Protons inside a thick aluminium housing: keeping centimetres and g/cm² apart

Conventions and model

Nuclear reactions in a thick housing release protons, which lose energy by ionisation until they stop or are removed by a further nuclear reaction. The task is to find their steady flux deep inside the metal, and to compare it with the flux of neutrons.

φ(E) is the proton flux summed over all directions, in cm⁻² s⁻¹ MeV⁻¹. It equals the path length travelled per unit volume, time and energy. q(E) is the production rate in cm⁻³ s⁻¹ MeV⁻¹. S(E) = −dE/dx is the linear stopping power in MeV/cm, and λ(E) is the nuclear removal length in cm. The mass stopping power is S_m = S/ρ, in MeV cm²/g, with ρ the density.

The housing is a model, and all its parameters are assumed:
- density ρ = 2.7 g/cm³
- removal length λ = 40 cm, independent of energy
- mass stopping power S_m(E) = S_m(E₀) (E/E₀)⁻ⁿ, with n = 0.8, E₀ = 10 MeV and S_m(E₀) = 35 MeV cm²/g
- production q(E) = q₀ exp(−E/T), with T = 50 MeV and q₀ = 10⁻⁶ cm⁻³ s⁻¹ MeV⁻¹

The metal is treated as unbounded and uniform, and the energy loss as continuous. The numbers below are results of this model.

Wrong attempt (this leads to a wrong answer)

Line 1. Protons produced at E′ > E slow down to E, and some are removed on the way. The flux is therefore

φ(E) = [1/S(E)] ∫ from E to ∞ of q(E′) exp[−∫ from E to E′ of dE″/(λS)] dE′.

Line 2. The stopping table gives 35 at 10 MeV, and the removal length is 40. Put S(E₀) = 35 and λ = 40 into line 1, and scale S with energy as (E/E₀)⁻ⁿ.

Line 3. The integral then gives φ(10 MeV) = 1.04 × 10⁻⁶ cm⁻² s⁻¹ MeV⁻¹. This value is wrong.

The symptom

Count protons. A flux φ covers a path length φ per unit volume, time and energy, and each centimetre of path costs the energy S. Hence S(E)φ(E) protons per unit volume and time slow down past the energy E. Each of them was produced above E, so S(E)φ(E) cannot exceed the production above E, which is

∫ from E to ∞ of q(E′) dE′ = q₀T exp(−E/T).

At 10 MeV this production is 4.09 × 10⁻⁵ cm⁻³ s⁻¹. The linear stopping power there is S = ρS_m = 94.5 MeV/cm. Multiplied by the flux of line 3, it gives 9.80 × 10⁻⁵ cm⁻³ s⁻¹. More protons would slow down past 10 MeV than are produced above it.

The units show the same fault. With S_m in place of S, the exponent carries the unit g/cm³, although an exponent must be a pure number. The factor in front gives g cm⁻⁵ s⁻¹ MeV⁻¹ instead of cm⁻² s⁻¹ MeV⁻¹.

The faulty line

Line 2 is at fault. The table value is an energy loss per mass depth, in g/cm². The removal length is a path in cm, and q counts protons per cm³. Line 2 drops the unit labels and thereby treats 1 g/cm² of metal as 1 cm of metal. Line 1 is correct, as the following derivation shows.

Mended derivation

Step 1: balance. Consider the protons with energies between E and E + dE in a unit volume. Production adds q dE per unit time. Slowing down brings in (Sφ) taken at E + dE and takes out (Sφ) taken at E. Nuclear removal takes out φ dE/λ. In a uniform medium there is no net flow through the surface of the volume. In the steady state

d(Sφ)/dE − φ/λ + q = 0.

Protons released by removal reactions are counted in q.

Step 2: integrating factor. Let J = Sφ, so that dJ/dE − J/(λS) = −q. Choose a fixed energy E₁ and define

A(E) = exp[−∫ from E₁ to E of dE″/(λS)].

Then dA/dE = −A/(λS), and therefore d(JA)/dE = −qA.

Step 3: integration. No protons are fed in from infinite energy, so JA → 0 as E → ∞. Integrating from E to ∞ gives J(E)A(E) = ∫ from E to ∞ of q(E′)A(E′) dE′. Dividing by A(E) and S(E) gives

φ(E) = [1/S(E)] ∫ from E to ∞ of q(E′) exp[−∫ from E to E′ of dE″/(λS)] dE′.

Step 4: consistent units. There are two equivalent ways to insert the data.
- Per centimetre: use S = ρS_m with λ in cm and q per cm³.
- Per mass depth: use S_m with λ_m = ρλ = 108 g/cm² and q_m = q/ρ, the production per gram.

They agree because λ_m S_m = λS and q_m/S_m = q/S.

Step 5: the model. The power law gives the range R(E) = ∫ from 0 to E of dE″/S = E/[(1 + n)S(E)]. The inner integral is then [R(E′) − R(E)]/λ. With u = E′/T,

φ(E) = [q₀T/S(E)] ∫ from E/T to ∞ of exp{−u − [R(T)/λ][u¹⁺ⁿ − (E/T)¹⁺ⁿ]} du,

where R(T) = 1.07 cm. At 10 MeV this gives φ = 4.12 × 10⁻⁷ cm⁻² s⁻¹ MeV⁻¹. The rate of slowing down past this energy is now Sφ = 3.90 × 10⁻⁵ cm⁻³ s⁻¹, which is below the production above it.

Step 5 is extended here to other energies: the plot shows the rate of slowing down Sφ and the production above E, with ρ = 2.7 g/cm³, λ = 40 cm, n = 0.8 and T = 50 MeV held fixed. The mended rate stays just below the production over the whole range. The flux of the wrong attempt, multiplied by the same linear stopping power S, lies above the production throughout.

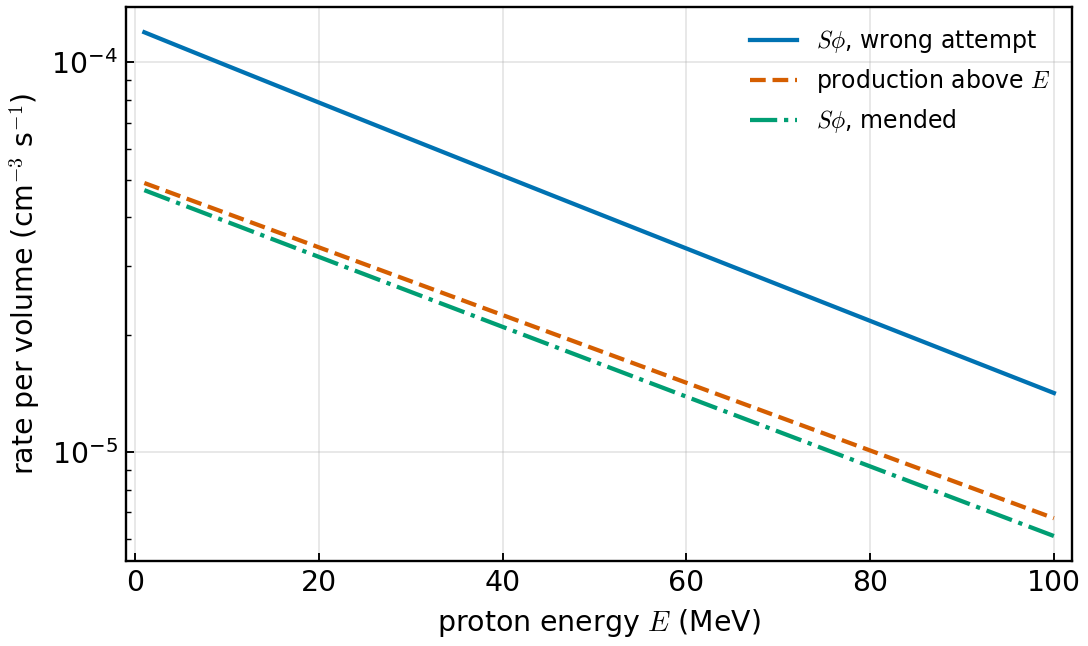

Comparison with neutrons

Take neutrons with the same q and λ, but without ionisation loss. Count every neutron collision as a removal and its products in q. The balance with S = 0 gives φₙ = λq.

For the protons, the exponential in the integral over E′ is at most 1, so φ ≤ q₀T exp(−E/T)/S = qT/S. Hence

φ/φₙ ≤ T/(λS).

The product λS is the energy that a proton would lose over one removal length at a constant rate. Where it is much larger than T, the proton flux lies far below the neutron flux. In the model S grows without bound as E → 0, so φ/φₙ → 0.

A simple case confirms the formula. For constant S it gives φ = q/(S/T + 1/λ), which becomes λq when S → 0.

Size of the error

Let φ_w be the flux from the wrong attempt. The results are:

E = 1 MeV: φ/φₙ = 0.00201; wrong attempt φ_w/φₙ = 0.00511; φ_w/φ = 2.54
E = 10 MeV: φ/φₙ = 0.0126; wrong attempt φ_w/φₙ = 0.0317; φ_w/φ = 2.52
E = 100 MeV: φ/φₙ = 0.0751; wrong attempt φ_w/φₙ = 0.175; φ_w/φ = 2.33

The slip acts in two places. In front of the integral, the stopping power is too small by the factor 2.70, the number of g/cm³ in the density, which raises the flux by that factor. In the exponent, the same slip multiplies the removal term by 2.70, which lowers the integral. The overestimate φ_w/φ therefore stays below 2.70.

For a soft-error rate computed as the integral of a fixed cross-section times φ(E), the contribution of a narrow energy interval is proportional to φ. The slip overstates the proton contribution at each listed energy by the factor φ_w/φ given there.